# Appendix A. The error of a two-colour pyrometer and its amplification

## A.1 Premises and notation

A wafer at absolute temperature $T$ is viewed through a window by a pyrometer with two channels at the vacuum wavelengths $\lambda_1<\lambda_2$. The spectral radiance of a blackbody, per unit wavelength, is given by Planck's law,

$$
B(\lambda,T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{x}-1},\qquad x=\frac{c_2}{\lambda T},
\tag{A1}
$$

where $h$ is Planck's constant, $c$ the speed of light and $k_B$ Boltzmann's constant. The second radiation constant is $c_2=hc/k_B$ = 0.014388 m K. The derivation rests on five premises, with $i=1,2$ labelling the channels.

1. **Target.** The viewed spot is opaque and has a single temperature. Along the line of sight it emits the radiance $\varepsilon_iB(\lambda_i,T)$, with spectral emissivity $0<\varepsilon_i\le 1$.
2. **Channels.** Each channel responds linearly at a single wavelength. Both view the same spot at the same time.
3. **Path.** The window transmits a fraction $\tau_i>0$ of what it transmits when clean. No other radiation reaches the detectors, whether from the lamps, the chamber, the window or a deposit on it.
4. **Calibration.** The channel constants $K_i$ are fixed by viewing a blackbody through the clean window. A later change of responsivity is described by a gain factor $g_i>0$, equal to 1 at calibration.
5. **Wien form.** Both the emission and the instrument's conversion of signal to temperature are described by the form that (A1) takes for $x\gg1$,

$$
B_W(\lambda,T)=\frac{2hc^2}{\lambda^5}\,e^{-c_2/\lambda T}.
\tag{A2}
$$

Section A.5 removes premise 5 and bounds its effect.

By premises 1 to 4 the signal of channel $i$ is $S_i=K_i\,g_i\tau_i\varepsilon_i\,B(\lambda_i,T)$. Division by the calibration constant gives

$$
s_i=\frac{S_i}{K_i}=q_i\,B(\lambda_i,T),\qquad q_i=g_i\tau_i\varepsilon_i .
\tag{A3}
$$

Emissivity, transmission and gain enter through their product, the effective emissivity $q_i$, so a given relative change in any of the three has the same effect on the reading.

The *error* of a reading $T'$ is $T'-T$. Its *reciprocal error* is $1/T-1/T'=(T'-T)/(TT')$, which has the same sign.

## A.2 The ratio temperature

The two equations (A3) contain three unknowns: $T$, $q_1$ and $q_2$. A ratio pyrometer closes the system by taking the emission to be grey, $q_1=q_2$. Its reading $T_r$ is therefore the temperature of the blackbody that would give the measured ratio $R=s_1/s_2$.

Inserting (A2) into (A3) and dividing channel 1 by channel 2 gives

$$
R=\frac{q_1}{q_2}\left(\frac{\lambda_2}{\lambda_1}\right)^{5}
\exp\!\left[-\frac{c_2}{T}\left(\frac1{\lambda_1}-\frac1{\lambda_2}\right)\right].
\tag{A4}
$$

Define the effective wavelength $\Lambda$ and the mismatch $\delta$ by

$$
\frac1\Lambda=\frac1{\lambda_1}-\frac1{\lambda_2},\qquad
\Lambda=\frac{\lambda_1\lambda_2}{\lambda_2-\lambda_1}>0,\qquad
\delta=\ln\frac{q_1}{q_2}.
\tag{A5}
$$

The logarithm of (A4) is then

$$
\ln R=\delta+5\ln\frac{\lambda_2}{\lambda_1}-\frac{c_2}{\Lambda T}.
\tag{A6}
$$

The instrument assigns the same $R$ to a source with $\delta=0$ at the temperature $T_r$:

$$
\ln R=5\ln\frac{\lambda_2}{\lambda_1}-\frac{c_2}{\Lambda T_r}.
\tag{A7}
$$

Subtracting (A7) from (A6) removes both $\ln R$ and the wavelength prefactor and leaves $0=\delta-(c_2/\Lambda)(1/T-1/T_r)$. Hence

$$
\boxed{\;\frac1T-\frac1{T_r}=\frac{\Lambda}{c_2}\ln\frac{q_1}{q_2}
=\frac{\Lambda}{c_2}\left(\ln\frac{\varepsilon_1}{\varepsilon_2}+\ln\frac{\tau_1}{\tau_2}+\ln\frac{g_1}{g_2}\right)\;}
\tag{A8}
$$

The contributions of surface, window and detectors add in the reciprocal error. When the window and the gains treat both channels alike, the right-hand side reduces to $(\Lambda/c_2)\ln(\varepsilon_1/\varepsilon_2)$. The reading is high if the shorter wavelength has the larger effective emissivity, and low in the opposite case.

To obtain the error itself, multiply (A8) by $T$, which gives $1-T/T_r=\theta$ with $\theta=\Lambda T\delta/c_2$. A finite positive reading exists for $\theta<1$, and then

$$
T_r=\frac{T}{1-\theta},\qquad
T_r-T=\frac{T\theta}{1-\theta}.
\tag{A9}
$$

To first order in $\theta$,

$$
T_r-T\simeq T\theta=\frac{\Lambda T^2}{c_2}\,\delta .
\tag{A10}
$$

This linear estimate is $1-\theta$ times the error (A9), so its relative deviation has the magnitude $\lvert\theta\rvert$.

## A.3 Cancellation of a common factor

Multiplying $q_1$ and $q_2$ by the same positive factor leaves $\delta$ unchanged, and with it $T_r$. The factor need not be close to unity, and by premise 2 it may vary in time. A common change of emissivity is one such factor. Another is an opaque patch on the window that intercepts the same fraction $\phi<1$ of the flux in both channels, so that $\tau_1=\tau_2=1-\phi$.

A single channel has no such cancellation. Let channel 1 be used alone with an emissivity setting $\varepsilon_s$, so that its reading $T_s$ is defined by $s_1=\varepsilon_sB_W(\lambda_1,T_s)$. Equating this to $q_1B_W(\lambda_1,T)$ and taking logarithms gives

$$
\frac1T-\frac1{T_s}=\frac{\lambda_1}{c_2}\ln\frac{q_1}{\varepsilon_s}.
\tag{A11}
$$

With the correct setting $\varepsilon_s=\varepsilon_1$ and with $g_1=1$, the patch produces the reciprocal error $(\lambda_1/c_2)\ln(1-\phi)$. This is negative, so the single channel reads low.

## A.4 Amplification

### The amplification factor

Let a disturbance change $\ln q_1$ and leave $q_2$ fixed. By (A8) and (A11), the reciprocal errors of the ratio reading and of the single-channel reading change by amounts whose quotient is

$$
A=\frac{\Lambda}{\lambda_1}=\frac{\lambda_2}{\lambda_2-\lambda_1}>1 .
\tag{A12}
$$

The factor arises because forming the ratio cancels part of the temperature dependence together with the common factor. At fixed $q_i$, (A2) and (A6) give

$$
\frac{\partial\ln s_1}{\partial\ln T}=\frac{c_2}{\lambda_1T},\qquad
\frac{\partial\ln R}{\partial\ln T}=\frac{c_2}{\Lambda T}=\frac1A\,\frac{c_2}{\lambda_1T}.
\tag{A13}
$$

The ratio is $A$ times less sensitive to temperature than the signal of channel 1. A small relative change in it is therefore converted into a temperature change $A$ times larger.

Cancellation and amplification both follow from one relation. Define the brightness temperature $T_i$ of each channel by $s_i=B_W(\lambda_i,T_i)$. The steps that led to (A11) give

$$
\frac1{T_i}=\frac1T-\frac{\lambda_i}{c_2}\ln q_i .
\tag{A14}
$$

Multiply this by $A$ for $i=1$ and by $A-1$ for $i=2$, and subtract. Since $A\lambda_1=(A-1)\lambda_2=\Lambda$, the result is $1/T-\Lambda\delta/c_2$, which is $1/T_r$ by (A8):

$$
\frac1{T_r}=\frac{A}{T_1}-\frac{A-1}{T_2}
=\frac{\lambda_2/T_1-\lambda_1/T_2}{\lambda_2-\lambda_1}.
\tag{A15}
$$

The last expression is the intercept at $\lambda=0$ of the straight line through the two points $(\lambda_i,1/T_i)$. By (A14), a common factor changes the slope of this line and leaves its intercept in place. A displacement of one point alone moves the intercept with the weight $A$ or $-(A-1)$, and both weights grow in magnitude as the points approach.

Comparison of (A8) with (A11) shows that the ratio reading has the smaller reciprocal error, in magnitude, when

$$
\lvert\delta\rvert<\frac1A\left\lvert\ln\frac{q_1}{\varepsilon_s}\right\rvert .
\tag{A16}
$$

### A mismatch of fixed size

Suppose that $\delta$ does not depend on the separation of the wavelengths, as for a gain change in one channel. At fixed $\lambda_1$ the reciprocal error (A8) is then proportional to $A$ as long as a reading exists ($\theta<1$).

Fluctuating gains are amplified in the same way. Let $\ln g_1$ and $\ln g_2$ have standard deviations $\sigma_1$ and $\sigma_2$ and correlation coefficient $r$. Equation (A8) is linear in their difference, so the standard deviation of $1/T_r$ is

$$
\sigma_{1/T_r}=\frac{\Lambda}{c_2}\sqrt{\sigma_1^2+\sigma_2^2-2r\sigma_1\sigma_2}.
\tag{A17}
$$

Equal, fully correlated fluctuations cancel. Independent fluctuations of equal size $\sigma$ give $\sqrt2\,\Lambda\sigma/c_2$.

### A mismatch from a smooth spectrum

Suppose instead that $q_1$ and $q_2$ are values of one function $q(\lambda)$ with a continuous logarithmic slope $\kappa(\lambda)=d\ln q/d\lambda$. Then

$$
\delta=-\int_{\lambda_1}^{\lambda_2}\kappa\,d\lambda=-(\lambda_2-\lambda_1)\,\bar\kappa ,
$$

where $\bar\kappa$ is the mean slope between the channels. The separation cancels against the denominator of $\Lambda$, and (A8) becomes

$$
\frac1T-\frac1{T_r}=-\frac{\lambda_1\lambda_2}{c_2}\,\bar\kappa
\;\longrightarrow\;-\frac{\lambda_1^2}{c_2}\,\kappa(\lambda_1)
\qquad(\lambda_2\to\lambda_1).
\tag{A18}
$$

Bringing the wavelengths together makes $q_1/q_2$ tend to unity, but the amplification grows at the compensating rate. The reciprocal error tends to a finite limit, which is nonzero whenever the local slope is nonzero.

## A.5 Planck's law in place of the Wien form

Now let both the emission and the conversion follow (A1), and call the reading $T_P$. Write $u=1/T$, $x_i=c_2u/\lambda_i$ and

$$
G(u)=\ln\frac{B(\lambda_1,T)}{B(\lambda_2,T)}
=5\ln\frac{\lambda_2}{\lambda_1}-\ln(e^{x_1}-1)+\ln(e^{x_2}-1).
$$

By (A3), the reading satisfies $G(1/T_P)=G(1/T)+\delta$. With $f(x)=x/(1-e^{-x})$, differentiation gives

$$
\frac{dG}{du}=-\frac{f(x_1)-f(x_2)}{u}=-\frac{c_2}{\Lambda}\,\langle f'\rangle ,
\tag{A19}
$$

where $\langle f'\rangle$ is the mean of $f'$ between $x_2$ and $x_1$, and $(x_1-x_2)/u=c_2/\Lambda$ has been used. The derivative of $f$ obeys

$$
f'(x)=\frac{1-(1+x)e^{-x}}{(1-e^{-x})^2},\qquad
1-f'(x)=\frac{e^{-x}\,(x-1+e^{-x})}{(1-e^{-x})^2}.
$$

For $x>0$ both numerators are positive, because $e^{x}>1+x$ and $e^{-x}>1-x$, and the denominator is less than 1. Therefore

$$
0<1-(1+x)e^{-x}<f'(x)<1 .
\tag{A20}
$$

It follows that $G$ decreases strictly with $u$, so a reading, where it exists, is unique. In particular $\delta=0$ gives $T_P=T$. The reading depends on $q_1$ and $q_2$ through $\delta$, so the cancellation of a common factor holds without premise 5.

For $\delta\ne0$, integration of (A19) from $1/T$ to $1/T_P$ yields

$$
\frac1T-\frac1{T_P}=\frac{\Lambda\,\delta}{c_2\,m},
\tag{A21}
$$

where $m$ is the mean of $\langle f'\rangle$ over that interval of $u$. The smallest argument of $f'$ that occurs is $x_{\min}=c_2/[\lambda_2\max(T,T_P)]$. The function $(1+x)e^{-x}$ decreases for $x>0$, since its derivative is $-xe^{-x}$. Dividing (A8) by (A21) and applying (A20) thus gives

$$
1-\eta<\frac{1/T-1/T_r}{1/T-1/T_P}=m<1,\qquad
\eta=(1+x_{\min})\,e^{-x_{\min}} .
\tag{A22}
$$

The Wien form underestimates the magnitude of the reciprocal error by a fraction smaller than $\eta$. 

## A.6 Numerical illustration: a partly obscured window

A model wafer is held in a rapid thermal anneal at 1050 °C, that is, $T$ = 1323.15 K. Its assumed emissivity is grey, $\varepsilon_1=\varepsilon_2$ = 0.7. The assumed wavelengths are $\lambda_1$ = 900 nm and $\lambda_2$ = 1000 nm, and both gains equal 1. An opaque patch on the window intercepts an assumed fraction $\phi$ = 0.4 of the flux in each channel. All results below belong to this model.

Equations (A5) and (A12) give $\Lambda$ = 9000 nm and $A$ = 10.0. The patch lowers both effective emissivities from 0.7 to 0.42, with the following effect on the readings.

| Reading | Clean window (°C) | Obscured window (°C) |
|---|---|---|
| Brightness temperature $T_1$, (A14) | 1012.1 | 961.4 |
| Brightness temperature $T_2$, (A14) | 1008.0 | 952.2 |
| Channel 1 with $\varepsilon_s=\varepsilon_1$, (A11) | 1050.0 | 996.3 |
| Ratio temperature $T_r$, (A15) | 1050.0 | 1050.0 |

Behind the patch the single channel reads 53.7 K low, whereas the ratio reading remains at the true temperature.

This result depends on the equality of the two cuts. Keep $q_1$ at its obscured value and lower $q_2$ to an assumed quotient $q_1/q_2$ = 1.01. Then $\theta$ = 0.00824, and (A9) gives a reading that is 10.99 K high; the linear estimate (A10) is 10.90 K. Solving with Planck's law raises the reading by a further 0.0013 K. The corresponding fraction $1-m$ = 1.2 × 10⁻⁴ lies below the bound $\eta$ = 2.4 × 10⁻⁴ of (A22).

By (A8), an error of +1 K is reached when $q_1$ exceeds $q_2$ by 0.091 %. By (A16), the ratio reading has a smaller reciprocal error than the obscured single channel as long as $q_1/q_2$ lies between 0.950 and 1.052.

The last table moves $\lambda_2$ through a set of assumed values at fixed $\lambda_1$. In one error column $q_1/q_2$ is held at 1.01. In the other the slope is held at $\kappa$ = −9.95 × 10⁻⁵ nm$^{-1}$, the constant value that gives the same quotient for the original pair of wavelengths.

| $\lambda_2$ (nm) | $\Lambda$ (nm) | $A$ | $T_r-T$, fixed mismatch (K) | $T_r-T$, fixed slope (K) |
|---|---|---|---|---|
| 1200 | 3600 | 4.0 | 4.4 | 13.2 |
| 1000 | 9000 | 10.0 | 11.0 | 11.0 |
| 950 | 17100 | 19.0 | 21.0 | 10.4 |
| 910 | 81900 | 91.0 | 107.2 | 10.0 |

As the wavelengths approach, the error from the fixed mismatch rises from 4.4 K to 107.2 K, while the error from the fixed slope falls towards the limit of 9.9 K set by (A18). The equal cut by the patch contributes no error at any of these separations.

The error $T_r-T$ is plotted against the separation $\lambda_2-\lambda_1$ on logarithmic axes, at $\lambda_1$ = 900 nm and $T$ = 1323.15 K, for the fixed mismatch $q_1/q_2$ = 1.01 and for the fixed slope $\kappa$ = −9.95 × 10⁻⁵ nm$^{-1}$. The curves cross at the original separation of 100 nm, where both describe the same quotient. Towards smaller separations the first grows roughly as the inverse of the separation, while the second levels off towards 9.9 K.

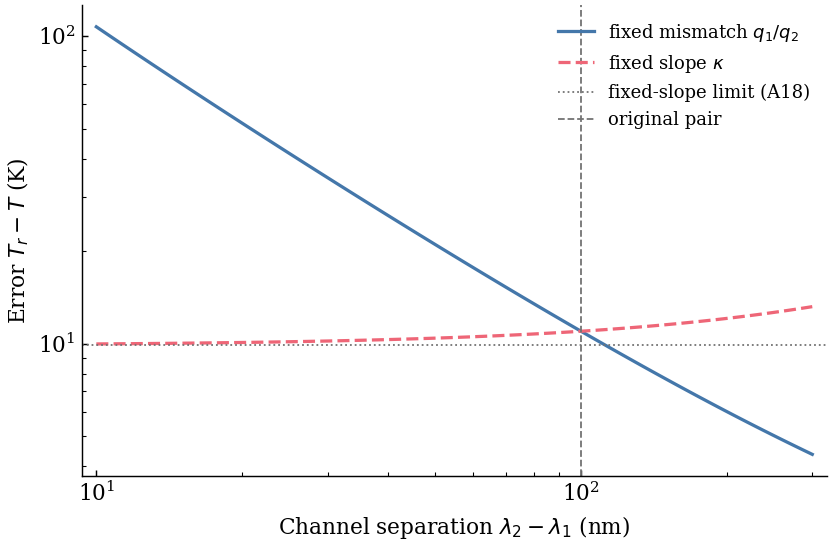

